# Preston coefficient from the frictional energy balance, and its correction for frictional heating

## Statement

A wafer slides on a polishing pad under nominal pressure $P$ (load divided by wafer area) at relative speed $V\ge 0$. The friction traction has magnitude $\mu P$ and opposes the sliding. A fraction $\eta$ of the friction power goes into removal, which costs the energy $u$ per unit volume removed. The removal rate $RR$ is the thickness removed per unit time.

**Result.** If $\mu$, $\eta$ and $u$ do not depend on $P$ and $V$, then

$$RR=k_p\,PV,\qquad k_p=\frac{\eta\mu}{u}.$$

**Assumption examined.** The fraction $\eta$ is taken as constant, although the friction power that does not go into removal heats the sliding interface. Let $\eta$ depend on the interface temperature $T$ as

$$\eta(T)=\eta_0\exp\!\left[\frac{E}{k_B}\left(\frac1{T_0}-\frac1T\right)\right],\qquad 0<\eta_0<1,\quad E>0,$$

where $T_0$ is the common temperature of the slurry supply and the carrier, and $E$ is an activation energy. Let the interface lose heat at the rate $H(T-T_0)$ per unit area.

**First correction.** With $k_0=\eta_0\mu/u$, the steady removal rate is

$$RR=k_0PV\left[1+\varepsilon+O\big((PV)^2\big)\right],\qquad
\varepsilon=\frac{E}{k_BT_0^2}\,\frac{(1-\eta_0)\,\mu PV}{H}.$$

**Bound.** For every $PV>0$ the same model gives

$$1<\frac{RR}{k_0PV}<e^{\varepsilon}.$$

The premises of the correction are a steady state, one temperature over the whole interface, friction as the sole heat source, and values of $\mu$, $u$ and $H$ that do not depend on $T$, $P$ or $V$. The energy spent on removal leaves with the removed material and does not heat the interface.

## Proof of the Preston form

In a time $dt$ an area $A$ slides through the distance $V\,dt$ against the force $\mu PA$. The friction work is $\mu PAV\,dt$, so the friction power per unit area is

$$q=\mu PV.$$

In the same time the volume $A\,RR\,dt$ is removed, at the energy cost $u\,A\,RR\,dt$. This cost equals the fraction $\eta$ of the friction work:

$$u\,RR=\eta\,\mu PV .$$

Division by $u$ gives $RR=(\eta\mu/u)PV$. Since $u$ is an energy per volume, and therefore has the unit of a pressure, $k_p$ has the unit $\mathrm{Pa^{-1}}$. ∎

## Where the assumption enters

The balance $u\,RR=\eta q$ holds at each operating point, whatever the value of $\eta$ there. Constancy of $\eta$ enters in the last step, when $\eta\mu/u$ is read as a coefficient independent of $P$ and $V$.

The energy balance itself puts this step in question. The remaining power $(1-\eta)q$ becomes heat, and it grows with $PV$. If $\eta$ responds to temperature, the ratio $RR/(PV)$ therefore depends on $PV$.

## Proof of the correction

Let $\theta=T-T_0$ be the temperature rise. The steady heat balance is

$$H\theta=\left[1-\eta(T_0+\theta)\right]q. \tag{1}$$

**One solution exists.** Define $F(\theta)=H\theta-[1-\eta(T_0+\theta)]q$ for $\theta\ge0$ and $q>0$. Since $\eta$ increases with temperature, $F$ increases strictly. Set

$$\theta_1=\frac{(1-\eta_0)q}{H}.$$

Then $F(0)=-(1-\eta_0)q<0$ and $F(\theta_1)=[\eta(T_0+\theta_1)-\eta_0]q>0$. Equation (1) thus has exactly one solution with $\theta\ge0$, and it satisfies $0<\theta<\theta_1$. At this solution $1-\eta=H\theta/q>0$, so the fraction $\eta$ stays below one.

**First order.** At $q=0$ the solution is $\theta=0$, and $\partial F/\partial\theta=H\neq0$ there. By the implicit function theorem $\theta$ is a smooth function of $q$ near zero. Differentiating (1) at $q=0$ gives $H\,d\theta/dq=1-\eta_0$, hence

$$\theta=\theta_1+O(q^2).$$

The logarithmic derivative of the removal fraction at $T_0$ is

$$\beta=\frac{1}{\eta_0}\frac{d\eta}{dT}\bigg|_{T_0}=\frac{E}{k_BT_0^2}.$$

Therefore $\eta/\eta_0=1+\beta\theta_1+O(q^2)$. Inserting this into $u\,RR=\eta q$ gives the stated correction, with $\varepsilon=\beta\theta_1$.

**Bound.** The exponent in $\eta/\eta_0$ can be written as

$$\frac{E}{k_BT_0}\,\frac{\theta}{T_0+\theta}.$$

It is positive for $\theta>0$. It is also smaller than $E\theta/(k_BT_0^2)$, which is smaller than $\beta\theta_1=\varepsilon$. Exponentiation gives the bound. ∎

## The next term

The size of the first neglected term follows from one more order. Equation (1) gives

$$\theta=\theta_1-\frac{\eta_0\beta}{1-\eta_0}\,\theta_1^2+O(q^3).$$

The negative term arises because a larger removal fraction leaves less power for heating. The second derivative of the activation law is

$$\frac{1}{\eta_0}\frac{d^2\eta}{dT^2}\bigg|_{T_0}=\beta^2-\frac{2\beta}{T_0}.$$

Collecting the terms of second order in $q$ gives

$$\frac{RR}{k_0PV}=1+\varepsilon+c_2\varepsilon^2+O\big((PV)^3\big),\qquad
c_2=\frac12-\frac{k_BT_0}{E}-\frac{\eta_0}{1-\eta_0}. \tag{2}$$

## Size in a final polish of silicon

**Operating point.** A silicon wafer of thickness 0.775 mm is polished with colloidal silica at $P=$ 12 kPa and $V=$ 1.0 m/s. The slurry supply and the carrier are at 298 K.

**Removal model.** The assumed parameters are $\mu=$ 0.3, $\eta_0=$ 0.01, $u=$ 4 × 10¹⁰ J/m³ and $E=$ 0.5 eV. They give $k_0=$ 7.50 × 10⁻¹⁴ Pa⁻¹ and a friction power of 3600 W/m².

**Heat loss.** Heat leaves the interface along two parallel paths. One leads into the slurry and pad, with an assumed conductance per area $h_s=$ 1800 W/(m² K). The other crosses the wafer and then the backing film, whose assumed conductance per area is $h_b=$ 200 W/(m² K). For a wafer of thickness $t$ and thermal conductivity $\kappa$, the resistances of the second path add:

$$H=h_s+\left(\frac1{h_b}+\frac{t}{\kappa}\right)^{-1}.$$

The compiled thermal conductivity of silicon is $\kappa=$ 130 W/(m K) (Ioffe Institute, temperature not stated). The result is $H=$ 2000 W/(m² K). The silicon supplies 0.119 % of the resistance of the wafer path, so in this model the backing film controls that path.

**Correction.** The first-order temperature rise is $\theta_1=$ 1.78 K. The removal fraction grows by 6.53 % per kelvin at $T_0$. Their product is $\varepsilon=$ 0.116, a first correction of 11.6 % to the removal rate.

The table compares the successive approximations with the numerical solution of (1).

| Description | Excess over $k_0PV$ (%) | Removal rate (nm/s) |
|---|---:|---:|
| Constant $\eta=\eta_0$ | 0 | 0.9000 |
| First correction | 11.6 | 1.005 |
| Through second order | 12.2 | 1.010 |
| Full heat balance (1) | 12.3 | 1.010 |

These rates belong to the model with its assumed parameters. The correction is proportional to $E$ and inversely proportional to $H$, so halving $E$ or doubling $H$ halves $\varepsilon$.

The first correction is compared with the full heat balance (1) in a plot of $RR/(k_0PV)$ against pressure, with the speed held at $V=$ 1.0 m/s and the other parameters as above. The two curves leave the constant-$\eta$ value together at low pressure. The full solution then bends upward, and the straight line of the first correction falls increasingly below it.

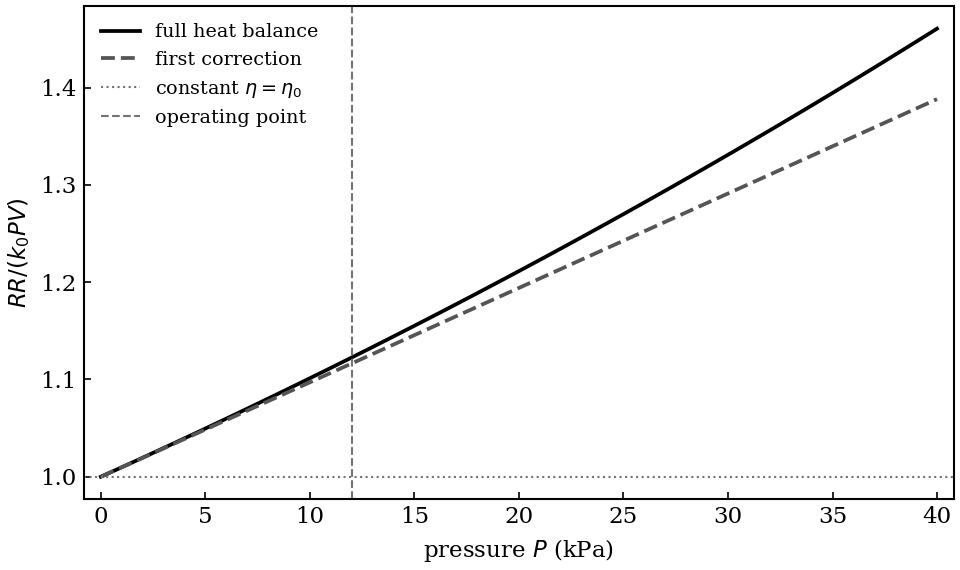

**Tolerance.** Requiring $\varepsilon\le\delta$ limits the product of pressure and speed to

$$PV\le\frac{\delta H}{\beta(1-\eta_0)\mu}.$$

For $\delta=$ 5 % the limit is 5150 W/m², in the unit Pa m/s = W/m². The operating point has $PV=$ 12000 W/m² and lies above this limit.

## Consequence for determining the coefficient

Define the apparent coefficient $k_{\rm app}=RR/(PV)$. By the first correction,

$$k_{\rm app}=k_0+k_0\,\frac{\beta(1-\eta_0)\mu}{H}\,PV+O\big((PV)^2\big).$$

A single run returns $k_{\rm app}$, which exceeds $k_0$ by the bound proved above. A second run at the same speed and twice the pressure removes the first correction. Equation (2) gives

$$2k_{\rm app}(P)-k_{\rm app}(2P)=k_0\left[1-2c_2\varepsilon^2+O(\varepsilon^3)\right],$$

where $\varepsilon$ refers to the lower pressure.

In the silicon model, the run at the lower pressure alone overestimates $k_0$ by 12.3 %. The two-run combination, evaluated with the full heat balance, underestimates it by 1.29 %. Doubling the pressure multiplies the removal rate by 2.24, whereas a constant $k_p$ gives the factor 2.